# Unsöld's theorem and the uniform bound on spherical harmonics

## Conventions

A direction is a unit vector $\mathbf n=(n_x,n_y,n_z)=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta)$. The poles are the directions $\theta=0$ and $\theta=\pi$. The element of solid angle is $d\Omega=\sin\theta\,d\theta\,d\varphi$, and a function $f$ of direction is normalised when $\int|f|^2d\Omega=1$.

Let $\mathbf L$ be the orbital angular momentum. For each integer $l\ge0$, the eigenfunctions of $L^2$ with eigenvalue $\hbar^2l(l+1)$ form a space $\mathcal H_l$ of dimension $2l+1$. The spherical harmonics $Y_{lm}$, with $m=-l,\dots,l$, are an orthonormal basis of this space and satisfy $L_zY_{lm}=m\hbar Y_{lm}$. We abbreviate

$$C_l=\frac{2l+1}{4\pi}.$$

At fixed $l$ we write $Y_{lm}=y_m(\theta)\,e^{im\varphi}$ with real $y_m$. In the Condon–Shortley phase convention, for $0\le m\le l$,

$$y_m=(-1)^mN_m\sin^m\theta\;P_l^{(m)}(\cos\theta),\qquad N_m=\sqrt{C_l\,\frac{(l-m)!}{(l+m)!}},\tag{1}$$

and $y_{-m}=(-1)^my_m$. Here $P_l^{(m)}$ is the $m$-th derivative of the Legendre polynomial $P_l$, which has degree $l$ and the end values $P_l(1)=1$ and $P_l(-1)=(-1)^l$. Because of the factor $\sin^m\theta$, every harmonic with $m\ne0$ vanishes at the poles, whereas $|Y_{l0}|=\sqrt{C_l}$ there.

The real harmonics are $Y_{l0}$ and, for $1\le m\le l$, the pairs

$$S^c_{lm}=\sqrt2\,(-1)^my_m\cos m\varphi,\qquad S^s_{lm}=\sqrt2\,(-1)^my_m\sin m\varphi.\tag{2}$$

Each pair is a unitary combination of $Y_{lm}$ and $Y_{l,-m}$, so the real harmonics are another orthonormal basis of $\mathcal H_l$. For $l=1$ they are $p_x=\sqrt{C_1}\,n_x$, $p_y=\sqrt{C_1}\,n_y$ and $p_z=\sqrt{C_1}\,n_z$.

## The result

**Sum rule (Unsöld's theorem).** In every direction,

$$\sum_{m=-l}^{l}|Y_{lm}(\mathbf n)|^2=C_l=\frac{2l+1}{4\pi}.\tag{3}$$

**Uniform bound.** For every $m$ and every direction,

$$|Y_{lm}(\mathbf n)|\le\sqrt{\frac{2l+1}{4\pi}}.\tag{4}$$

For $l=0$ the harmonic is constant and equality holds everywhere. For $l\ge1$ equality holds if and only if $m=0$ and $\mathbf n$ is a pole.

**Real harmonics.** The sum rule and the bound hold for the real basis too. For $l\ge2$ the condition for equality is the same. For $l=1$ there are two further cases: $p_x$ reaches the bound along $\pm x$, and $p_y$ along $\pm y$.

## Derivation A: rotational symmetry

This route shows that the sum in (3) is a property of the space $\mathcal H_l$, and that the space singles out no direction.

### A1. The sum does not depend on the basis

For two directions define the kernel

$$K(\mathbf n,\mathbf n')=\sum_mY_{lm}(\mathbf n)\,Y_{lm}^*(\mathbf n').$$

The sum in (3) is $K(\mathbf n,\mathbf n)$. Any other orthonormal basis of $\mathcal H_l$ has the form $u_a=\sum_mU_{ma}Y_{lm}$ with a unitary matrix $U$. Unitarity means $\sum_aU_{ma}U^*_{m'a}=\delta_{mm'}$, and therefore

$$\sum_au_a(\mathbf n)\,u_a^*(\mathbf n')=\sum_{m,m'}\delta_{mm'}\,Y_{lm}(\mathbf n)\,Y^*_{lm'}(\mathbf n')=K(\mathbf n,\mathbf n').\tag{5}$$

Every orthonormal basis, the real one included, gives the same kernel.

### A2. A rotation is a change of basis

Let $G$ be a rotation. The operator $L^2$ is $-\hbar^2$ times the Laplacian on the unit sphere, which commutes with rotations. The functions $\mathbf n\mapsto Y_{lm}(G\mathbf n)$ therefore lie in $\mathcal H_l$. A rotation preserves solid angle, so these $2l+1$ functions are also orthonormal. Taking them as the $u_a$ in (5) gives

$$K(G\mathbf n,G\mathbf n')=K(\mathbf n,\mathbf n').\tag{6}$$

Any direction can be rotated into any other, so $K(\mathbf n,\mathbf n)$ is a constant. To find it, integrate over the sphere. Each normalised harmonic contributes 1:

$$4\pi\,K(\mathbf n,\mathbf n)=\sum_m\int|Y_{lm}|^2\,d\Omega=2l+1.$$

This proves (3), and by (5) it proves the sum rule for the real harmonics.

The same symmetry fixes the kernel for two different directions. When $\mathbf n'$ is the north pole, the terms with $m\ne0$ vanish and $K=C_lP_l(\cos\theta)$. By (6), any $\mathbf n'$ can be rotated to the north pole without changing $K$ or the angle between the two directions. This gives the addition theorem,

$$K(\mathbf n,\mathbf n')=C_l\,P_l(\mathbf n\cdot\mathbf n').\tag{7}$$

### A3. The bound for any normalised combination

Take $f=\sum_mc_mY_{lm}$ with $\sum_m|c_m|^2=1$, and fix a direction $\mathbf n_0$. The Cauchy–Schwarz inequality and (3) give

$$|f(\mathbf n_0)|^2\le\Big(\sum_m|c_m|^2\Big)\Big(\sum_m|Y_{lm}(\mathbf n_0)|^2\Big)=C_l.\tag{8}$$

This contains (4) and the bound for each real harmonic as special cases.

Equality in Cauchy–Schwarz requires the two vectors to be parallel, which here means $c_m=e^{i\chi}\,Y^*_{lm}(\mathbf n_0)/\sqrt{C_l}$ with a real phase $\chi$. By (7), the function that reaches the bound at $\mathbf n_0$ is

$$f(\mathbf n)=e^{i\chi}\sqrt{C_l}\;P_l(\mathbf n\cdot\mathbf n_0).\tag{9}$$

Up to its phase, this is $Y_{l0}$ with its axis turned to $\mathbf n_0$.

### A4. Equality for the complex harmonics

Let $l\ge1$, and suppose that $Y_{lm}$ reaches the bound at a direction $\mathbf n_0$ with polar angle $\theta_0$. By (9) it is unchanged by rotations about $\mathbf n_0$. These rotations are generated by $\mathbf n_0\cdot\mathbf L$, so $(\mathbf n_0\cdot\mathbf L)Y_{lm}=0$.

The squared norm of $(\mathbf n_0\cdot\mathbf L)Y_{lm}$ is $\sum_{ij}n_{0i}T_{ij}n_{0j}$, with the real symmetric tensor

$$T_{ij}=\operatorname{Re}\int(L_iY_{lm})^*\,(L_jY_{lm})\,d\Omega.$$

A rotation about $z$ multiplies $Y_{lm}$ by a phase, which cancels in $T_{ij}$. The tensor is thus symmetric about $z$, so it is diagonal with $T_{xx}=T_{yy}$. Its trace is $\hbar^2l(l+1)$ and $T_{zz}=\hbar^2m^2$. Hence

$$\int|(\mathbf n_0\cdot\mathbf L)Y_{lm}|^2d\Omega=\hbar^2\Big[m^2\cos^2\theta_0+\tfrac12\big(l(l+1)-m^2\big)\sin^2\theta_0\Big].\tag{10}$$

Neither term is negative, so both must vanish. Since $l(l+1)-m^2\ge l>0$, the second forces $\sin\theta_0=0$, and the first then forces $m=0$. Conversely, $Y_{l0}$ does reach the bound at the poles. For $m=0$ this result says that $|P_l(x)|<1$ when $-1<x<1$ and $l\ge1$.

### A5. Equality for the real harmonics

Suppose that a real harmonic $S$ with $m\ge1$ reaches the bound at $\mathbf n_0$, which cannot be a pole because $S$ vanishes there. By (9) and the last result of A4, $|S|$ reaches the bound at $\pm\mathbf n_0$ and nowhere else.

A rotation about $z$ through $\pi/m$ reverses the sign of $S$ and leaves $|S|$ unchanged. It moves $\mathbf n_0$ to another maximum of $|S|$, which must be $-\mathbf n_0$. This requires $m=1$ and places $\mathbf n_0$ on the equator, at some azimuth $\varphi_0$.

Along the equator, (2) now gives $S=S(\mathbf n_0)\cos(\varphi-\varphi_0)$, while (9) gives $S=S(\mathbf n_0)P_l(\cos(\varphi-\varphi_0))$. The two agree if and only if $P_l(x)=x$, that is, $l=1$. These cases are $p_x$ and $p_y$, which completes the first derivation.

## Derivation B: Legendre's equation and a telescoping sum

This route starts again from the explicit functions (1) and differentiates the sum. The factors $e^{im\varphi}$ have modulus 1 and $y_{-m}^2=y_m^2$, so the sum in (3) is

$$W(\theta)=y_0^2+2\sum_{m=1}^{l}y_m^2.\tag{11}$$

By (2), $(S^c_{lm})^2+(S^s_{lm})^2=2y_m^2$. The squares of the real harmonics therefore add up to the same function $W$.

### B1. Relations between neighbouring values of m

Legendre's equation is $(1-x^2)P_l''-2xP_l'+l(l+1)P_l=0$. Differentiating it $m$ times with the product rule gives

$$(1-x^2)P_l^{(m+2)}-2(m+1)\,x\,P_l^{(m+1)}+a_m^2P_l^{(m)}=0,\tag{12}$$

where

$$a_m=\sqrt{l(l+1)-m(m+1)}=\sqrt{(l-m)(l+m+1)}.$$

The factorials in (1) give $N_m=a_mN_{m+1}$ for $0\le m<l$. At the top of the range $a_l=0$, and we set $y_{l+1}=0$.

From here on $x=\cos\theta$ with $0<\theta<\pi$, and a dot denotes $d/d\theta$. Differentiating (1) produces two terms. The factor $\sin^m\theta$ gives $m\cot\theta\;y_m$. The polynomial gives $(-1)^{m+1}N_m\sin^{m+1}\theta\,P_l^{(m+1)}$, which equals $a_my_{m+1}$. Thus

$$\dot y_m-m\cot\theta\;y_m=a_m\,y_{m+1},\qquad 0\le m\le l.\tag{13}$$

For the relation in the other direction, differentiate $y_{m+1}$ and add $(m+1)\cot\theta\;y_{m+1}$:

$$\dot y_{m+1}+(m+1)\cot\theta\;y_{m+1}=(-1)^{m+1}N_{m+1}\sin^m\theta\,\Big[2(m+1)xP_l^{(m+1)}-(1-x^2)P_l^{(m+2)}\Big].$$

By (12) the bracket equals $a_m^2P_l^{(m)}$, so the right side is $-a_my_m$. Lowering the index by one gives

$$\dot y_m+m\cot\theta\;y_m=-a_{m-1}\,y_{m-1},\qquad 1\le m\le l.\tag{14}$$

For $1\le m\le l$, the sum and the difference of (13) and (14) are

$$2\dot y_m=a_my_{m+1}-a_{m-1}y_{m-1},\tag{15}$$

$$2m\cot\theta\;y_m=-a_my_{m+1}-a_{m-1}y_{m-1}.\tag{16}$$

### B2. The derivative of the sum vanishes

Define $t_m=a_my_my_{m+1}$. Equation (13) at $m=0$ and equation (15) for $m\ge1$ give

$$\frac{d}{d\theta}\,y_0^2=2t_0,\qquad\frac{d}{d\theta}\,\big(2y_m^2\big)=2\,(t_m-t_{m-1}).$$

Each $t_m$ with $m<l$ enters the derivative of (11) twice, with opposite signs:

$$\dot W=2\big[t_0+(t_1-t_0)+\dots+(t_l-t_{l-1})\big]=2t_l=0.$$

So $W$ is constant between the poles and, being continuous, has the same value at the poles. At $\theta=0$ the terms with $m\ge1$ vanish, which leaves

$$W=y_0(0)^2=N_0^2\,P_l(1)^2=C_l.$$

This proves the sum rule for both the complex and the real harmonics.

### B3. The bound and its cases of equality

No term of (11) is negative, so no term exceeds the total:

$$y_0^2\le C_l,\qquad 2y_m^2\le C_l\quad(m\ge1).\tag{17}$$

The first inequality is (4) for $m=0$. The second gives $|Y_{lm}|\le\sqrt{C_l/2}$ for $m\ne0$, so these complex harmonics stay strictly below the bound (4). The square of a real harmonic with $m\ge1$ is at most $2y_m^2$, so the real harmonics obey the bound too.

A term of (11) equals the total if and only if all the other terms vanish. Because $P_l$ has degree $l$, its $l$-th derivative is a nonzero constant. Hence $y_l$ is proportional to $\sin^l\theta$ and has no zero between the poles.

For $l\ge1$, equality for $Y_{l0}$ requires $y_l=0$ and therefore a pole. At the poles equality does hold.

A real harmonic with $m\ge1$ vanishes at the poles, so it would have to reach the bound between them. There $y_l\ne0$, so the harmonic must have $m=l$, and all $y_k$ with $0\le k<l$ must vanish at that angle. If $l\ge2$, equation (16) at $m=l-1$ with $y_{l-1}=y_{l-2}=0$ gives $a_{l-1}y_l=0$, a contradiction. If $l=1$, the condition $y_0=0$ selects the equator, where $p_x$ and $p_y$ reach the bound along their own axes. This completes the second derivation.

## Consequence: the high-spin 3d⁵ shell of Fe³⁺

### Equal filling gives a sphere

Consider a subshell with orbitals $R(r)Y_{lm}(\mathbf n)$ that share one real radial function, normalised by $\int_0^\infty R^2r^2dr=1$. For a Slater determinant of orthonormal orbitals, or a statistical mixture of such determinants, the electron number density is the sum of the orbital densities weighted by their occupations. If each orbital holds $w$ electrons, counting both spins, (3) gives

$$\rho(\mathbf r)=w\,R(r)^2\sum_m|Y_{lm}|^2=w\,\frac{2l+1}{4\pi}\,R(r)^2.\tag{18}$$

The density is independent of direction.

As a model of an iron impurity in a semiconductor, take an Fe³⁺ ion on a tetrahedral site, with $x$, $y$ and $z$ along the cubic axes. We assume the high-spin 3d⁵ configuration and pure $l=2$ orbitals with a common radial function. The five spins are parallel, so the Pauli principle puts one electron in each orbital. Then $w=1$ and $\rho=C_2R^2$, with $C_2=5/(4\pi)$, or 0.398 per steradian.

The table lists the five real d orbitals and their shares $S^2/C_2$ of the density along four crystal directions.

| Orbital | $S/\sqrt{C_2}$ | [001] | [100] | [110] | [111] |
|---|---|---|---|---|---|
| $d_{z^2}$ | $(3n_z^2-1)/2$ | 1 | 1/4 | 1/4 | 0 |
| $d_{x^2-y^2}$ | $\sqrt3\,(n_x^2-n_y^2)/2$ | 0 | 3/4 | 0 | 0 |
| $d_{xy}$ | $\sqrt3\,n_xn_y$ | 0 | 0 | 3/4 | 1/3 |
| $d_{yz}$ | $\sqrt3\,n_yn_z$ | 0 | 0 | 0 | 1/3 |
| $d_{zx}$ | $\sqrt3\,n_zn_x$ | 0 | 0 | 0 | 1/3 |
| Sum of shares | | 1 | 1 | 1 | 1 |

The $d_{z^2}$ orbital reaches the bound $\sqrt{C_2}$, which is 0.631, along [001]. Since $|n_in_j|\le1/2$ for $i\ne j$ and $|n_x^2-n_y^2|\le1$, each of the other four has a largest share of 3/4 and a peak amplitude of 0.546.

To put a scale on the density, assume the normalised radial function

$$R(r)=\sqrt{\frac{8}{45\,b^7}}\;r^2e^{-r/b}$$

with an assumed length $b$ of 0.015 nm. Its maximum lies at $r=2b$, so the model density peaks on a sphere of radius 0.0300 nm. The value there is $32e^{-4}/(9\pi b^3)$, or 6140 electrons per nm³.

### How much of one electron fits in a cone

By (18), the half-filled shell has $C_2\,\Delta\Omega$ electrons in any solid angle $\Delta\Omega$. By (8), this number is also an upper limit on the probability of finding a single d electron there, whatever combination of the five orbitals it occupies. For a cone of half-angle $\alpha$ the limit is $\tfrac52(1-c)$, with $c=\cos\alpha$. A $d_{z^2}$ electron aligned with the cone has the probability

$$p=\frac52\int_c^1P_2(x)^2dx=\frac12-\frac{9c^5-10c^3+5c}{8}.$$

For a half-angle of 0.25 rad, $p$ is 0.0708, below the limit of 0.0777.

### Energy in the potential of the host

Let $V(\mathbf r)$ be the potential energy of an electron in the field of the host, and $\bar V(r)$ its average over directions. The first-order energy shift of the shell is

$$\int\rho\,V\,d^3r=5\int_0^\infty R^2\,\bar V\,r^2dr.$$

The anisotropic part $V-\bar V$ therefore contributes zero. On a tetrahedral site this part shifts the two $e$ orbitals ($d_{z^2}$, $d_{x^2-y^2}$) by a common amount $\varepsilon_e$, and the three $t_2$ orbitals ($d_{xy}$, $d_{yz}$, $d_{zx}$) by $\varepsilon_t$. It follows that $2\varepsilon_e+3\varepsilon_t=0$. In terms of the splitting $\Delta=\varepsilon_t-\varepsilon_e$, the shifts are $\varepsilon_e=-3\Delta/5$ and $\varepsilon_t=2\Delta/5$.

## What each route assumes

**Route A** obtains the sum rule from three premises:

1. The space $\mathcal H_l$ has dimension $2l+1$ and is mapped into itself by every rotation.
2. The basis is orthonormal with respect to solid angle, which rotations preserve.
3. Any direction can be rotated into any other.

No formula for the harmonics enters the sum rule or the bound, and the constant $C_l$ comes from counting states. Both statements therefore hold for any orthonormal basis of $\mathcal H_l$, and the bound holds for any normalised function in it. The cases of equality use more: the form of $Y_{l0}$, the vanishing of the other harmonics at the poles, their dependence on $\varphi$, and the role of $\mathbf L$ as the generator of rotations.

**Route B** also rests on three premises:

1. The polynomial $P_l$ has degree $l$, solves Legendre's equation and has the stated end values.
2. The harmonics have the explicit forms (1) and (2).
3. The sum includes every $m$ up to $l$, where $a_l=0$ ends the chain.

It uses no rotation and no integral over the sphere. The ratios $N_m/N_{m+1}=a_m$ produce the cancellation, and $N_0$ sets the constant through the value at one pole. Its bounds concern the basis functions themselves, and include the sharper limit $\sqrt{C_l/2}$ for complex harmonics with $m\ne0$.

**The spherical density** follows, on either route, from the physical premises of (18): orbitals of a single $l$, equal occupations and a common radial function. To see how the last two enter, give the $e$ and $t_2$ orbitals occupations $w_e$ and $w_t$ per orbital and radial functions $R_e$ and $R_t$. Define $Q=n_x^2n_y^2+n_y^2n_z^2+n_z^2n_x^2$. From the table, the squares of the $t_2$ harmonics add up to $3C_2Q$, so by the sum rule those of the $e$ harmonics add up to $C_2(1-3Q)$. The density is

$$\rho=C_2\Big[w_eR_e^2+3Q\,\big(w_tR_t^2-w_eR_e^2\big)\Big].\tag{19}$$

Since $Q$ varies from 0 along [001] to 1/3 along [111], this density is spherical if and only if $w_eR_e^2=w_tR_t^2$ at every radius. With a common radial function, the low-spin arrangement $e^4t_2^1$, averaged over the three $t_2$ orbitals, has $w_e=2$ and $w_t=1/3$, and its density is 6 times as large along [001] as along [111]. The high-spin arrangement $e^2t_2^3$ of the model Fe³⁺ ion has $w_e=w_t=1$, so the term in $Q$ vanishes and $\rho=5R(r)^2/(4\pi)$.

The density $\rho$, in units of $C_2R^2$ with a common radial function, is plotted against $\theta$ at $\varphi=\pi/4$, on the arc from [001] through [111], at 54.7°, to [110]. In the high-spin shell the $e$ part $1-3Q$ and the $t_2$ part $3Q$ each range between 0 and 1, but they add up to 1 in every direction, as the sum rule requires. The low-spin shell weights the two parts unequally, and its density falls from 2 along [001] to 1/3 along [111].

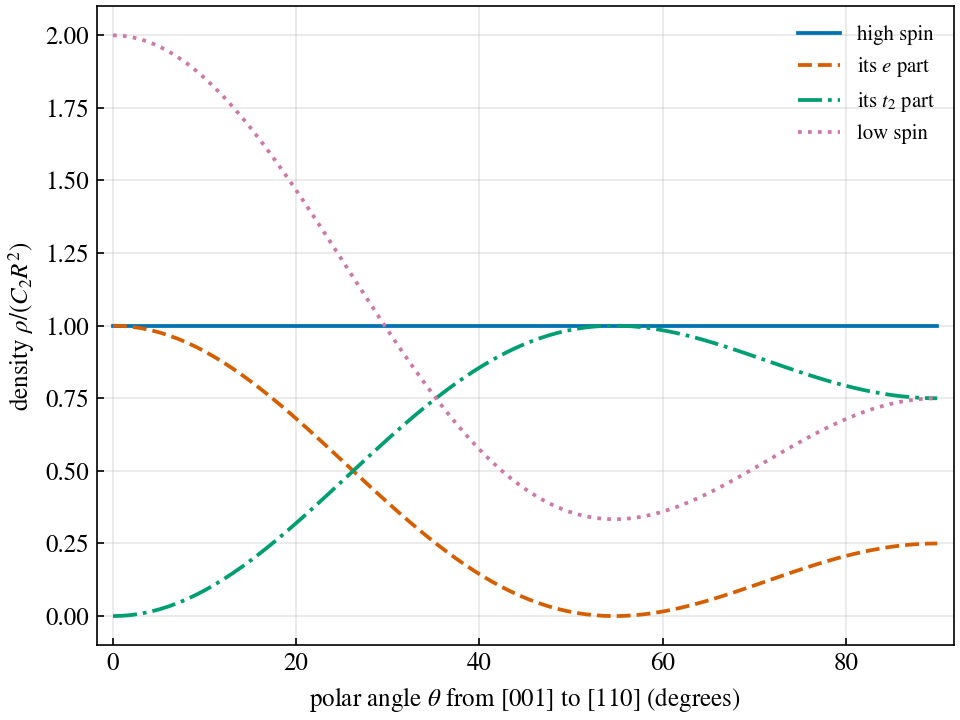

